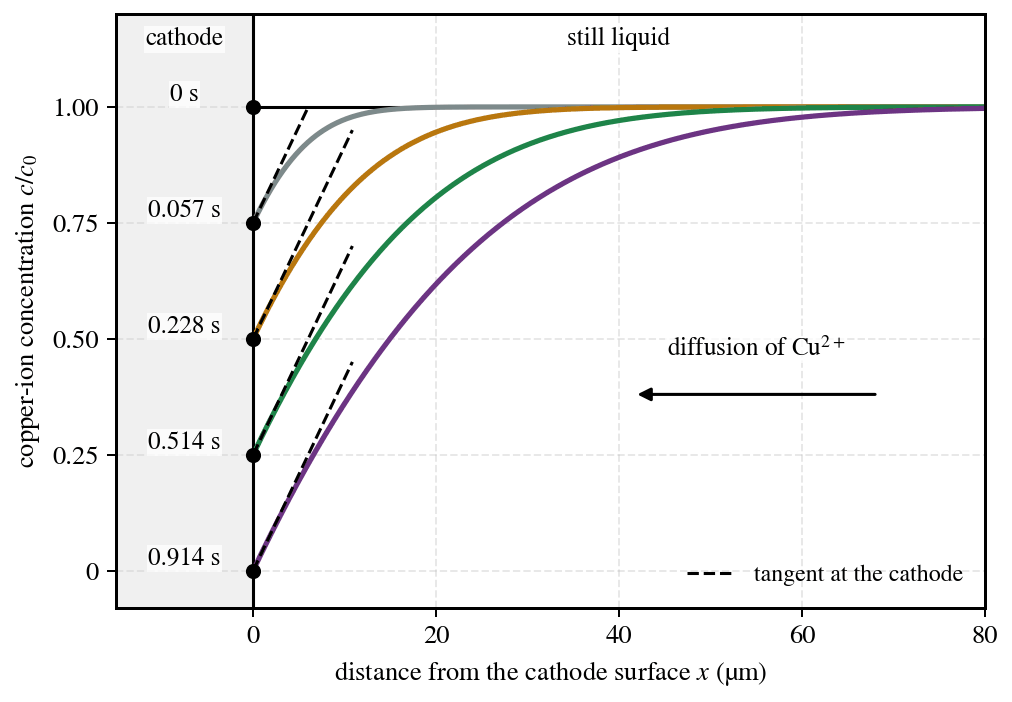

# The price of the last quarter

A constant current deposits copper from a still, initially uniform bath. In this diffusion model, excess supporting electrolyte suppresses copper migration, and all the current deposits copper. The dots on the cathode mark equal falls in surface concentration.

How does the copper deposited between the green and purple profiles compare with that deposited between the black and grey ones?

- **A.** The same amount
- **B.** 4 times as much
- **C.** 7 times as much
- **D.** 16 times as much

## Answer: C

The dashed tangents are parallel, so the flux into the cathode is constant and the deposit grows in proportion to time. Subtract the green time label from the purple one, then divide by the grey label: the ratio is 7.

The area between successive profiles shows where this copper came from. Each band has the same height at the cathode, but later bands reach farther into the liquid.

- **A fails** because equal spacing of the dots fixes the change at $x=0$, not the area of the band.
- **B fails** because 4 is the ratio of the purple and grey depletion depths, which grow as $\sqrt{t}$. It compares lengths, not amounts.
- **D fails** because 16 compares everything deposited by the purple time with the first portion, so it includes the earlier bands.